# How fast can gallium leave as GaCl₃ and Ga₂Cl₆?

A modified layer on a gallium-containing semiconductor releases gallium as two vapour species: the monomer GaCl₃ and the dimer Ga₂Cl₆. The task is to find the largest rate at which gallium atoms can leave unit area of the layer. Cover the text below each **Predict** prompt until you have written down an answer.

## Conventions and target

Let $m$ be the mass of one monomer, so that a dimer has mass $2m$. Let $p_1$ and $p_2$ be the partial pressures of monomer and dimer in equilibrium with the layer at temperature $T$. The dimerisation constant is defined with pressures,

$$2\,\mathrm{GaCl_3(g)}\rightleftharpoons \mathrm{Ga_2Cl_6(g)},\qquad K_d=\frac{p_2}{p_1^2},$$

and therefore has the unit of inverse pressure. The Boltzmann constant is $k$. A flux is a number per area and time, counted along the outward normal $z$ of a flat surface.

In equilibrium, part of the outward flux of a species comes from the layer itself, and the rest is vapour that has struck the surface and gone back without joining the layer. The evaporation coefficient of the species is the first part divided by the whole, so it lies between 0 and 1.

The result to be derived, for unit evaporation coefficients and no returning vapour, is

$$J_{\mathrm{Ga}}^{\max}=\frac{p_1+\sqrt2\,K_d\,p_1^2}{\sqrt{2\pi m kT}} .$$

**Predict.** A dimer carries two gallium atoms but is twice as heavy. At equal pressures, does it deliver twice the gallium flux of the monomer, the same flux, or something between?

Keep your answer; the first route settles it.

## Route 1: count molecules crossing a plane

### Step 1. One species in equilibrium

Take a species of molecular mass $M$ and partial pressure $p$. As an ideal gas it has number density $n=p/kT$. Its normal velocity follows the Maxwell distribution

$$f(v_z)=\sqrt{\frac{M}{2\pi kT}}\;e^{-Mv_z^2/2kT}.$$

**Predict.** Which velocities contribute to the outward flux, and with what weight?

Those with $v_z>0$ contribute. In a time $\Delta t$, molecules with normal velocity $v_z$ cross the plane from a depth up to $v_z\Delta t$, so the weight is $v_z$:

$$J=n\int_0^\infty v_z f(v_z)\,dv_z
= n\sqrt{\frac{M}{2\pi kT}}\;\frac{kT}{M}
= n\sqrt{\frac{kT}{2\pi M}} .$$

Inserting $n=p/kT$ gives

$$J=\frac{p}{\sqrt{2\pi MkT}} .$$

### Step 2. From equilibrium to vacuum

The distribution $f$ is even in $v_z$, so in equilibrium the outward flux of each species equals its inward flux. With evaporation coefficient $\alpha$, the layer itself supplies $\alpha J$.

Now remove the vapour and keep the state of the layer unchanged. The layer still emits $\alpha J$, and nothing returns.

**Predict.** Which value of $\alpha$ gives the maximum, and what would returning vapour do to the net flux?

The maximum is at $\alpha=1$, because $\alpha\le1$. Vapour that returns and condenses subtracts from the net flux. The largest net flux of each species is therefore $J$.

### Step 3. Convert molecules to gallium atoms

The monomer has $M=m$ and carries one gallium atom. The dimer has $M=2m$ and carries two:

$$J_{\mathrm{Ga}}^{\max}
=1\cdot\frac{p_1}{\sqrt{2\pi mkT}}
+2\cdot\frac{p_2}{\sqrt{2\pi(2m)kT}} .$$

The factor in the second term is $2/\sqrt2=\sqrt2$. At equal pressures the dimer thus delivers $\sqrt2$ times the gallium flux of the monomer, which answers the opening question. Substituting $p_2=K_dp_1^2$,

$$J_{\mathrm{Ga}}^{\max}=\frac{p_1+\sqrt2\,K_dp_1^2}{\sqrt{2\pi mkT}} .$$

## Route 2: count open channels and differentiate

This route starts from the chemical potential of the layer and the Boltzmann occupation of translational states. It derives the form of $K_d$ instead of taking $K_d$ as given.

### Step 1. Fill the outgoing states

Let $\mu$ be the chemical potential of one GaCl₃ unit in the layer, and let $\lambda=e^{\mu/kT}$. Label the species by the number $j$ of units it contains, with $j=1$ or $2$ and mass $M_j=jm$.

**Predict.** What power of $\lambda$ belongs to the dimer?

A dimer takes two units from the layer, so its chemical potential is $2\mu$ and its factor is $\lambda^2$. For a dilute vapour, the mean number of molecules of species $j$ in a translational state of energy $\varepsilon$, summed over internal states, is

$$\lambda^j q_j\,e^{-\varepsilon/kT}.$$

Here $q_j$ is the internal partition function. All energies share one zero, so the binding energy of the dimer is contained in $q_2$.

### Step 2. Count the rate per channel

Fix the momentum parallel to the surface; this defines one channel. Let $h$ be the Planck constant. Along $z$ there are $dp_z/h$ states per unit length, and each is traversed at speed $d\varepsilon_z/dp_z$.

**Predict.** What remains when the density of states is multiplied by the speed?

The momentum drops out:

$$\frac{dp_z}{h}\,\frac{d\varepsilon_z}{dp_z}=\frac{d\varepsilon_z}{h}.$$

The integral over the normal energy is

$$\int_0^\infty e^{-\varepsilon_z/kT}\,\frac{d\varepsilon_z}{h}=\frac{kT}{h}.$$

The channels per unit area, weighted by their Boltzmann factors, add up to

$$\frac{1}{h^2}\int_0^\infty 2\pi P\,e^{-P^2/2M_jkT}\,dP=\frac{2\pi M_jkT}{h^2},$$

where $P$ is the magnitude of the parallel momentum. If the layer fills every outgoing channel to its equilibrium occupation, the molecular flux is

$$J_j=\lambda^jq_j\,\frac{2\pi M_jkT}{h^2}\,\frac{kT}{h}.$$

This filling is the condition of unit evaporation coefficients. The layer cannot supply more, because in equilibrium its share and the non-negative share of reflected or converted vapour add up to that occupation.

### Step 3. Let a derivative count the gallium

The total molecular flux is $J_{\mathrm{mol}}(\lambda)=J_1+J_2$, with $J_1\propto\lambda$ and $J_2\propto\lambda^2$.

**Predict.** Which operation on $J_{\mathrm{mol}}$ multiplies the monomer term by 1 and the dimer term by 2?

It is $\lambda\,d/d\lambda$, which brings down the exponent:

$$J_{\mathrm{Ga}}^{\max}=\lambda\frac{dJ_{\mathrm{mol}}}{d\lambda}=J_1+2J_2 .$$

### Step 4. Replace $\lambda$ by pressure

The same occupations, summed over all three momentum components, give the equilibrium density. Multiplying by $kT$ gives the pressure:

$$p_j=kT\,\lambda^jq_j\,\frac{(2\pi M_jkT)^{3/2}}{h^3}.$$

Dividing the flux by the pressure cancels $\lambda$, $q_j$ and $h$:

$$\frac{J_j}{p_j}=\frac{1}{\sqrt{2\pi M_jkT}} .$$

The pressures also yield the dimerisation constant,

$$K_d=\frac{p_2}{p_1^2}=\frac{q_2}{q_1^2}\,\frac{2^{3/2}h^3}{kT\,(2\pi mkT)^{3/2}} ,$$

which does not contain $\lambda$ and so depends on temperature alone for the given molecules. Hence

$$J_1+2J_2=\frac{p_1}{\sqrt{2\pi mkT}}+\frac{2K_dp_1^2}{\sqrt{4\pi mkT}}
=\frac{p_1+\sqrt2\,K_dp_1^2}{\sqrt{2\pi mkT}} .$$

## When do dimers carry most of the gallium?

**Predict.** Must the dimer pressure exceed the monomer pressure?

The dimer term is the larger one when $\sqrt2K_dp_1^2>p_1$, that is, when

$$p_1>p_1^*=\frac{1}{\sqrt2\,K_d}.$$

At $p_1^*$ the pressure ratio is $p_2/p_1=K_dp_1^*=1/\sqrt2$. Dimers therefore take over the gallium transport while they are still the minority in pressure. Three different equalities must be kept apart:

| Equal quantity for the two species | Value of $K_dp_1$ |
|---|---|
| gallium flux | $1/\sqrt2$ |
| partial pressure | $1$ |
| molecular flux | $\sqrt2$ |

## A model layer at 350 K

The atomic masses 69.723 amu for Ga and 35.45 amu for Cl give $m$ = 176 amu. For the model, $K_d$ is assumed to be 5 $\mathrm{Pa^{-1}}$. The crossover is then at $p_1^*$ = 0.141 Pa.

The gallium flux in dimers rises more steeply with $p_1$ than the flux in monomers and overtakes it at $p_1^*$, so the total follows the monomer line at low pressure and the dimer line at high pressure. The curves show the maximum fluxes on logarithmic axes, with $T$ = 350 K and $K_d$ = 5 $\mathrm{Pa^{-1}}$ held fixed.

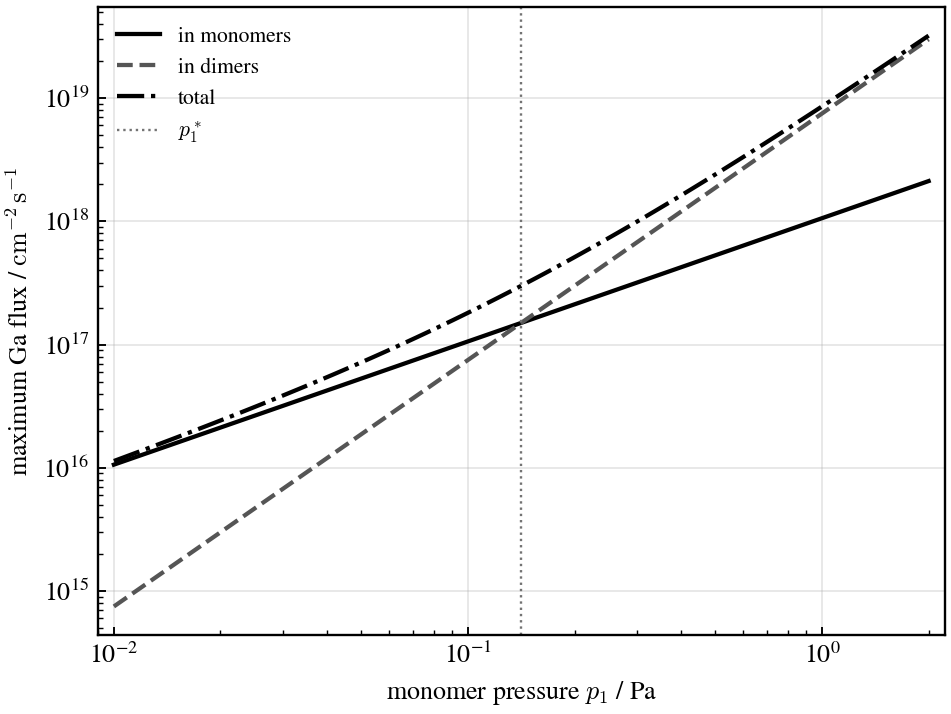

The table compares this point with two assumed monomer pressures, 0.05 Pa and 0.4 Pa. Each pressure represents a different chemical potential of the layer. Gallium fluxes are in $\mathrm{cm^{-2}\,s^{-1}}$.

| $p_1$ / Pa | $p_2$ / Pa | Ga flux in monomers | Ga flux in dimers | Total Ga flux |
|---|---|---|---|---|
| 0.05 | 0.0125 | 5.31 × 10¹⁶ | 1.88 × 10¹⁶ | 7.18 × 10¹⁶ |
| 0.141 | 0.100 | 1.50 × 10¹⁷ | 1.50 × 10¹⁷ | 3.00 × 10¹⁷ |
| 0.4 | 0.800 | 4.25 × 10¹⁷ | 1.20 × 10¹⁸ | 1.63 × 10¹⁸ |

**Predict.** What does a maximum flux say about the duration of a removal step?

It sets a minimum duration. Suppose the layer holds an assumed 10¹⁵ gallium atoms per $\mathrm{cm^2}$ and keeps $p_1$ at 0.4 Pa until it is gone. Removal then takes at least 0.615 ms. These fluxes and times belong to the model, since they rest on its assumed parameters.

## Check yourself: one pressure reading

Suppose the total equilibrium pressure $P=p_1+p_2$ is known, together with $K_d$.

**Predict.** How do you recover $p_1$, and how wrong is the gallium flux if all the vapour is treated as monomer?

The relation $K_dp_1^2+p_1-P=0$ has the positive root

$$p_1=\frac{\sqrt{1+4K_dP}-1}{2K_d}.$$

Treating everything as monomer gives $P/\sqrt{2\pi mkT}$. With $x=K_dp_1$, the correct maximum divided by this estimate is

$$\frac{1+\sqrt2\,x}{1+x},\qquad \frac{d}{dx}\,\frac{1+\sqrt2\,x}{1+x}=\frac{\sqrt2-1}{(1+x)^2}>0 .$$

The ratio rises from 1 at small $x$ towards $\sqrt2$ at large $x$. The monomer estimate is therefore too low, by a factor that stays below $\sqrt2$.

## What each route assumes

**Both routes** assume:

- a flat layer with a definite temperature and chemical potential, unchanged when the vapour is removed;
- an ideal vapour in which GaCl₃ and Ga₂Cl₆ are the gallium carriers;
- equilibrium values of $p_1$ and $p_2$, related by $K_d$;
- unit evaporation coefficients for both species, and no return of emitted molecules.

**Route 1** also takes the Maxwell velocity distribution and the ideal-gas law as its starting points. It accepts $K_d$ as a given constant and needs no information about internal molecular states.

**Route 2** also assumes Boltzmann occupation of free translational states, with internal energy separate from translational energy. It takes the chemical potential of the dimer as twice that of a GaCl₃ unit. From these premises it derives both the flux–pressure relation and the form of $K_d$.